# Differential and integral adsorption energies in the mean-field isotherm

A model process gas adsorbs as whole molecules on a model wiring-metal film. How does the binding energy of the layer enter the relation between pressure and coverage? Two routes answer this, one through a free energy and one through rates. Cover the lines below each **Predict** prompt, write down your answer, then read on.

## Conventions and target

The film has $M$ equivalent sites, and $N$ of them hold one molecule each, so the coverage is $\theta=N/M$, with $0<\theta<1$. Temperature $T$ and $M$ are fixed, and $k$ is Boltzmann's constant. Energies are per molecule, relative to a gas molecule at rest; a negative value means binding.

- The **integral** (average) energy $E_{\rm avg}$ is the energy of the layer divided by $N$.
- The **differential** energy $E_{\rm diff}$ is the change in layer energy per added molecule.
- $E_0$ is the common limit of both at zero coverage. The interaction parameter $\varepsilon$ is positive for repulsion.
- $K$ is the limit of $\theta/p$ at equilibrium as $\theta\to0$; its unit is an inverse pressure.

For several species on the same sites, the layer energy per site is $u=\sum_j\theta_jE_{{\rm avg},j}$, and

$$E_{{\rm diff},i}=\frac{\partial}{\partial\theta_i}\sum_j\theta_jE_{{\rm avg},j},$$

with the other coverages held fixed. For one species the target is

$$E_{\rm avg}=E_0+\tfrac12\varepsilon\theta,\qquad E_{\rm diff}=E_0+\varepsilon\theta,$$

$$Kp=\frac{\theta}{1-\theta}\,e^{\varepsilon\theta/kT},\qquad \frac{d\ln\theta}{d\ln p}=\frac{1-\theta}{1+\varepsilon\theta(1-\theta)/kT}.$$

## Route 1: minimise a free energy

### Step 1. From the average to the differential energy

Take $E_{\rm avg}=E_0+\varepsilon\theta/2$ as the premise.

**Predict:** what is the slope of $E_{\rm diff}$ against $\theta$: $\varepsilon/2$ or $\varepsilon$?

The energy per site is $u=\theta E_{\rm avg}=E_0\theta+\varepsilon\theta^2/2$. Its derivative is $E_{\rm diff}=E_0+\varepsilon\theta$, so the slope is $\varepsilon$. The additional $\varepsilon\theta/2$ is the term $\theta\,dE_{\rm avg}/d\theta$: a new molecule also shifts the average energy of those already present.

Now let $E_{{\rm avg},i}=E_{0,i}+\frac12\sum_j\varepsilon_{ij}\theta_j$.

**Predict:** if $\varepsilon_{12}\ne\varepsilon_{21}$, which of them appears in $E_{{\rm diff},1}$?

Both do. Differentiating the double sum gives

$$E_{{\rm diff},i}=E_{0,i}+\tfrac12\sum_j(\varepsilon_{ij}+\varepsilon_{ji})\theta_j .$$

The slopes of the differential energies therefore form a symmetric matrix. The form $E_{{\rm diff},i}=E_{0,i}+\sum_j\varepsilon_{ij}\theta_j$ follows for all coverages if and only if $\varepsilon_{ij}=\varepsilon_{ji}$.

### Step 2. Count the arrangements

In the mean-field model every arrangement of $N$ molecules has the same energy $Mu$. There are $M!/[N!(M-N)!]$ arrangements. Let $q$ be the partition function of an adsorbed molecule's internal motion, independent of coverage and with $E_0$ left out. Stirling's formula for large $M$ gives the free energy per site

$$f=E_0\theta+\tfrac12\varepsilon\theta^2+kT\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right]-kT\,\theta\ln q .$$

### Step 3. Connect the gas

An ideal gas has chemical potential $\mu_g=\mu^\circ+kT\ln(p/p^\circ)$, where $p^\circ$ is the reference pressure. At fixed $\mu_g$, equilibrium minimises $\omega=f-\mu_g\theta$.

**Predict:** which energy will stand in the isotherm, the average or the differential one?

The condition $\omega'=0$ contains the derivative of $u$, hence the differential energy:

$$E_0+\varepsilon\theta+kT\ln\frac{\theta}{1-\theta}-kT\ln q=\mu^\circ+kT\ln\frac{p}{p^\circ}.$$

Divide by $kT$, exponentiate and collect the constants in $K=(q/p^\circ)\,e^{(\mu^\circ-E_0)/kT}$:

$$Kp=\frac{\theta}{1-\theta}\,e^{\varepsilon\theta/kT}.$$

As $\theta\to0$ this becomes $Kp=\theta$, in agreement with the definition of $K$.

### Step 4. Slope and stability

Along the isotherm $f'(\theta)=\mu_g$, so $f''\,d\theta=kT\,d\ln p$. The curvature is

$$f''=\varepsilon+\frac{kT}{\theta(1-\theta)}.$$

Hence

$$\frac{d\ln\theta}{d\ln p}=\frac{kT}{\theta f''}=\frac{1-\theta}{1+\varepsilon\theta(1-\theta)/kT}.$$

**Predict:** at which coverage does attraction first make $f''$ vanish?

The product $\theta(1-\theta)$ has its maximum, $1/4$, at $\theta=1/2$. The least curvature is therefore $\varepsilon+4kT$. For $\varepsilon>-4kT$ the curvature is positive at every coverage. For $\varepsilon=-4kT$ it vanishes at $\theta=1/2$, where the logarithmic slope diverges. For $\varepsilon<-4kT$ it is negative between

$$\theta_\pm=\tfrac12\left(1\pm\sqrt{1+4kT/\varepsilon}\right).$$

A stationary point in this interval is a local maximum of $\omega$, so the uniform layer is unstable there.

## Route 2: balance the rates

This route starts from a single arriving molecule and uses neither a free energy nor a count of arrangements.

### Step 1. From the differential to the average energy

Each site has $z$ neighbours, and two molecules on neighbouring sites have interaction energy $w$. If sites are occupied independently, an empty site has on average $z\theta$ occupied neighbours. Inserting a molecule there costs

$$E_{\rm diff}=E_0+zw\theta=E_0+\varepsilon\theta,\qquad \varepsilon=zw .$$

**Predict:** fill the layer from zero to $\theta$. What is the average insertion energy?

$$E_{\rm avg}=\frac1\theta\int_0^\theta(E_0+\varepsilon\theta')\,d\theta'=E_0+\tfrac12\varepsilon\theta .$$

The half arises because early arrivals meet fewer neighbours than late ones.

### Step 2. Cross terms from a closed loop

For species A and B write $E_{\rm diff,A}=E_{0,\rm A}+\varepsilon_{\rm AA}\theta_{\rm A}+\varepsilon_{\rm AB}\theta_{\rm B}$, and likewise for B with the labels exchanged. Starting from the bare surface, add A up to coverage $a$, add B up to coverage $b$, remove all A, then remove all B, with $a+b<1$.

**Predict:** which terms survive in the sum of energies around the loop?

The zero-coverage and same-species terms cancel between addition and removal. B was added in the presence of A, which contributes $\varepsilon_{\rm BA}ab$. A was removed in the presence of B, which contributes $-\varepsilon_{\rm AB}ab$. The sum per site is

$$(\varepsilon_{\rm BA}-\varepsilon_{\rm AB})\,ab .$$

The surface is bare again, and the layer energy depends on the coverages alone, so the sum must vanish. Hence $\varepsilon_{\rm AB}=\varepsilon_{\rm BA}$.

### Step 3. Write both rates

Adsorption and desorption pass through the same transition state. Let its energy shift with coverage by $s(\theta)$, a differentiable function. The adsorbed level shifts by $\varepsilon\theta$. The adsorption barrier then changes by $s$ and the desorption barrier by $s-\varepsilon\theta$. Per site,

$$r_a=k_ap(1-\theta)e^{-s/kT},\qquad r_d=k_d\theta\,e^{(\varepsilon\theta-s)/kT},$$

where $k_a$ and $k_d$ do not depend on coverage.

**Predict:** does the isotherm depend on $s$?

Setting $r_a=r_d$ cancels $s$:

$$\frac{k_a}{k_d}\,p=\frac{\theta}{1-\theta}\,e^{\varepsilon\theta/kT}.$$

The limit $\theta\to0$ identifies $k_a/k_d$ with $K$, and the isotherm of Route 1 returns.

### Step 4. Disturb the steady state

The coverage obeys $d\theta/dt=R=r_a-r_d$. At a steady state both rates equal a common value $r>0$, so

$$\frac{\partial R}{\partial\theta}=r\,\frac{\partial}{\partial\theta}\ln\frac{r_a}{r_d}=-r\left[\frac1{\theta(1-\theta)}+\frac{\varepsilon}{kT}\right].$$

**Predict:** what sign of the bracket makes a small disturbance grow?

A negative one, because then $\partial R/\partial\theta>0$. Since $1/[\theta(1-\theta)]\ge4$, this needs $\varepsilon<-4kT$.

For the slope, keep $R=0$ while the pressure changes. With $\partial R/\partial\ln p=r_a=r$,

$$\frac{d\ln\theta}{d\ln p}=-\frac{1}{\theta}\,\frac{\partial R/\partial\ln p}{\partial R/\partial\theta}=\frac{1-\theta}{1+\varepsilon\theta(1-\theta)/kT}.$$

The bracket equals $f''/kT$, so the thermodynamic and kinetic stability conditions coincide.

## What each route assumes

**Both routes** assume equivalent sites, at most one molecule per site, adsorption without dissociation, fixed temperature and an interaction energy set by the mean coverage.

**Route 1** further assumes:

- an average energy linear in coverage;
- a large number of sites, with equal energy for all arrangements at given $N$;
- a coverage-independent $q$;
- an ideal gas in equilibrium with the layer.

It needs no rate law and no transition state.

**Route 2** further assumes:

- pair interactions between neighbours and independently occupied sites;
- a layer energy that is a function of the coverages, for the loop argument;
- one-step adsorption at a rate proportional to $p(1-\theta)$, and desorption at a rate proportional to $\theta$, apart from the barrier factors;
- one transition state for both directions, and coverage-independent $k_a$ and $k_d$.

It needs no formula for the entropy of the layer.

## Try it with numbers

Let the model film be at 400 K with $\theta$ = 0.4. The assumed parameters are $E_0$ = −0.8 eV and $\varepsilon$ = 0.2 eV.

**Predict:** which is the weaker binding, average or differential?

| Quantity | Value |
|---|---|
| $E_{\rm avg}$ | −0.760 eV |
| $E_{\rm diff}$ | −0.720 eV |
| $Kp$ | 6.79 |
| $d\ln\theta/d\ln p$ | 0.251 |
| $d\ln\theta/d\ln p$ for $\varepsilon=0$ | 0.600 |

With repulsion the differential binding is the weaker. Putting $E_{\rm avg}$ into the isotherm in place of $E_{\rm diff}$ would give $Kp$ = 2.13, too low by a factor of 3.19.

Now change the interaction to an assumed attraction, $\varepsilon$ = −0.18 eV, at the same temperature.

**Predict:** is the uniform layer stable at $\theta=1/2$?

The threshold $-4kT$ is −0.138 eV, and the chosen $\varepsilon$ lies below it. The unstable interval runs from $\theta_-$ = 0.258 to $\theta_+$ = 0.742, so the layer at $\theta=1/2$ is unstable. At the pressure where $Kp=e^{\varepsilon/2kT}$, the isotherm has three solutions: $\theta$ = 0.122, $1/2$ and 0.878. The outer two lie outside the unstable interval and are stable against small changes of the uniform coverage; the middle one is not.

$Kp$ from the isotherm is plotted against $\theta$ for this attraction, with $\varepsilon$ = −0.18 eV and $T$ = 400 K held fixed. The curve falls between $\theta_-$ and $\theta_+$, where the uniform layer is unstable, and rises on either side. The horizontal line $Kp=e^{\varepsilon/2kT}$ meets it three times, once inside this interval and once on each side.

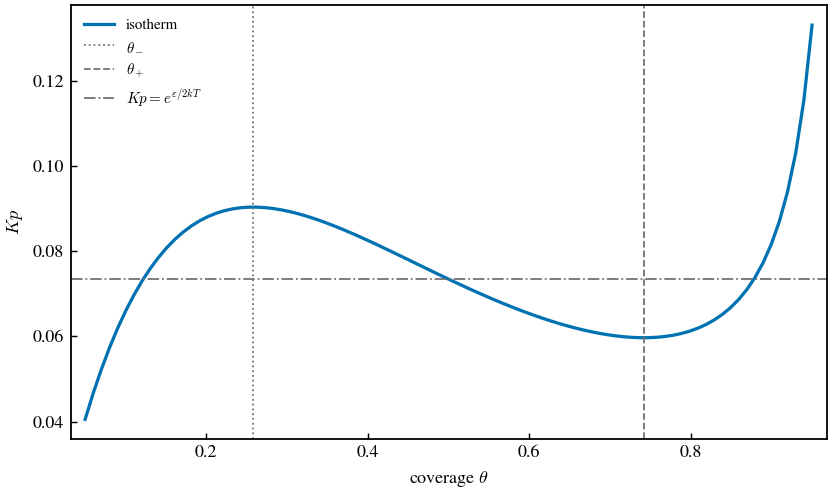

